\section*{Appendix: Limits and scaling of delayed cross-talk by substrate diffusion}

\subsection*{Model}
At $t=0$, avalanche light generates electrons in a uniform, field-free p-type substrate $z>0$ with the normalized profile $ae^{-az}$, where $a$ is the absorption coefficient. They have constant diffusivity $D$ and lifetime $T$ (low injection), and a laterally unbounded junction at $z=0$ absorbs them. For an electron starting at depth $z$, the method of images gives the arrival rate
\begin{equation}
f(z,t)=\frac{z}{\sqrt{4\pi Dt^3}}\exp\left(-\frac{z^2}{4Dt}-\frac{t}{T}\right).
\end{equation}
Averaging over the profile and completing the square gives the rate per generated electron,
\begin{equation}
J(t)=ae^{-t/T}\left[\sqrt{\frac{D}{\pi t}}-aD\,e^{a^2Dt}\operatorname{erfc}\bigl(a\sqrt{Dt}\bigr)\right].
\label{eq:rate}
\end{equation}
If an avalanche generates $M$ electrons, each triggering a cell on arrival with constant probability $P$, the mean cross-talk rate is $MPJ(t)$.

\subsection*{Dimensional analysis}
The three parameters $a,D,T$ involve two dimensions and hence form one independent dimensionless group,
\begin{equation}
\kappa=aL=\sqrt{T/t_a},\qquad L=\sqrt{DT},\qquad t_a=\frac{1}{a^2D}.
\end{equation}
With $x=t/t_a$ and $u=az$, the profile average becomes
\begin{equation}
t_aJ=\frac{e^{-x/\kappa^2}}{2\sqrt{\pi}\,x^{3/2}}\int_0^\infty u\,e^{-u}\,e^{-u^2/(4x)}\,du .
\end{equation}

\subsection*{Early and late times}
Expanding $e^{-u}$ for small $x$, or $e^{-u^2/(4x)}$ for large $x$, and integrating term by term gives
\begin{align}
J&=a\sqrt{\frac{D}{\pi t}}\,e^{-t/T}\left[1-\sqrt{\pi x}+O(x)\right], && x\ll1, \label{eq:early}\\
J&=\frac{e^{-t/T}}{2a\sqrt{\pi D}\,t^{3/2}}\left[1-\frac{3}{2x}+O(x^{-2})\right], && x\gg1.
\end{align}
The leading terms cross at $t=t_a/2$. For $\kappa\ll1$, recombination cuts off the $t^{-1/2}$ law at $t\sim T$, before this crossover. For $\kappa\gg1$, a $t^{-3/2}$ interval $t_a\ll t\ll T$ precedes the cutoff.

\subsection*{Collected fraction and delay}
The Laplace transform of $f$ is $\exp(-z\sqrt{1+sT}/L)$, so
\begin{equation}
\tilde J(s)=\int_0^\infty e^{-st}J\,dt=\frac{\kappa}{\kappa+\sqrt{1+sT}}.
\end{equation}
At $s=0$, $\tilde J$ gives the collected fraction $\eta$, and the first two derivatives of $\ln\tilde J$ give the mean $\bar t$ and standard deviation $\sigma$ of the collected electrons' delay:
\begin{equation}
\eta=\frac{\kappa}{1+\kappa},\qquad \bar t=\frac{T}{2(1+\kappa)},\qquad \sigma=\bar t\,\sqrt{2+\kappa}.
\end{equation}
Making any one of $a,D,T$ small or large, with the others fixed, leads respectively to
\begin{align}
\eta&=a\sqrt{DT}\,[1-\kappa+O(\kappa^2)], & \bar t&=\frac{T}{2}\,[1-\kappa+O(\kappa^2)], && \kappa\ll1,\\
\eta&=1-\kappa^{-1}+O(\kappa^{-2}), & \bar t&=\frac{1}{2a}\sqrt{\frac{T}{D}}\,[1-\kappa^{-1}+O(\kappa^{-2})], && \kappa\gg1.
\end{align}
For both quantities the leading terms cross at $\kappa=1$, where $\eta=1/2$.

The collected fraction $\eta$ and the scaled mean delay $2\bar t/T$ depend on $\kappa$ alone and are plotted against it together with their leading terms, which lie above the full results by at most a factor of 2, reached at $\kappa=1$. For small $\kappa$ the delay stays near $T/2$ while $\eta$ grows in proportion to $\kappa$; for large $\kappa$ nearly all electrons are collected and $2\bar t/T$ falls as $1/\kappa$. The vertical line marks the model substrate considered below, with $\kappa=0.0671$.

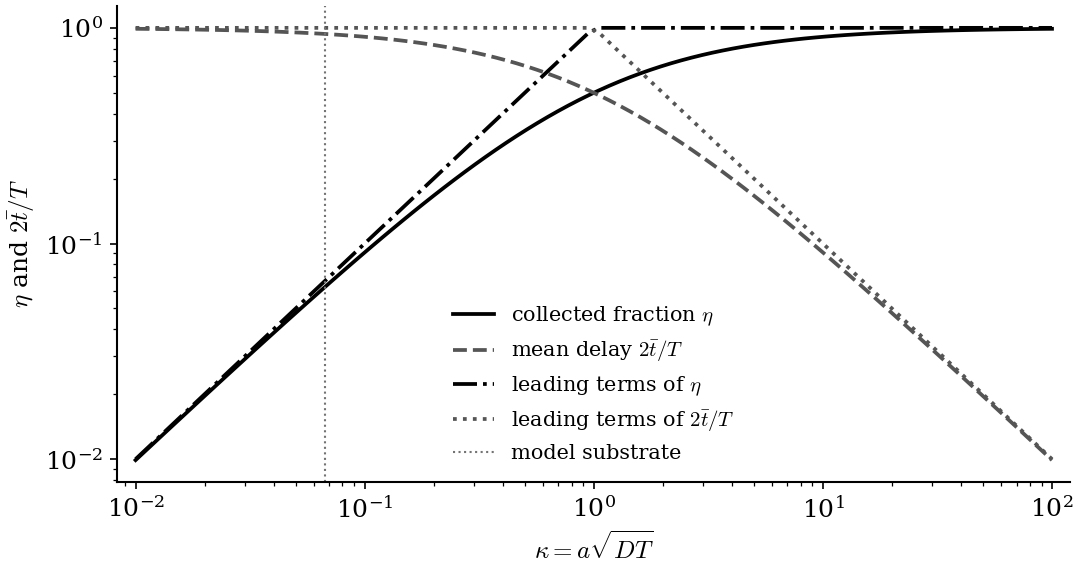

Integrating Eq.~\eqref{eq:rate} by parts gives the share of collected electrons arriving after $t=\theta T$, for $\kappa\ne1$:
\begin{equation}
Q(\theta)=\frac{\operatorname{erfc}\sqrt{\theta}-\kappa\,e^{(\kappa^2-1)\theta}\operatorname{erfc}\bigl(\kappa\sqrt{\theta}\bigr)}{1-\kappa}.
\end{equation}
As $\kappa\to0$ it tends to $\operatorname{erfc}\sqrt{\theta}$, independent of $a$ and $D$.

\subsection*{Numbers for a model substrate}
Take a heavily doped p-type substrate with $T=10$~ns and an assumed $D=5$~cm$^2$/s. Emission near 900~nm is represented by an assumed $a=300$~cm$^{-1}$. Then $L=2.24$~$\mu$m, $t_a=2.22$~$\mu$s and $\kappa=0.0671$: the model lies in the small-$\kappa$ regime and collects 6.29\% of the electrons.

The delay has mean 4.69~ns, standard deviation 6.74~ns and median (from $Q=1/2$) 2.08~ns; 14.4\% of arrivals come after $T$. The crossover $t_a/2$ lies at 111 lifetimes. At $t=T$, the leading term of Eq.~\eqref{eq:early} exceeds Eq.~\eqref{eq:rate} by 12\%; with its first correction it falls short by 0.95\%.

Reaching $\kappa=1$ by changing one parameter requires a lifetime of 2.22~$\mu$s, an absorption length $1/a$ of 2.24~$\mu$m, or a diffusivity 222 times larger. Halving the lifetime instead multiplies the collected fraction by 0.720 and the mean delay by 0.509.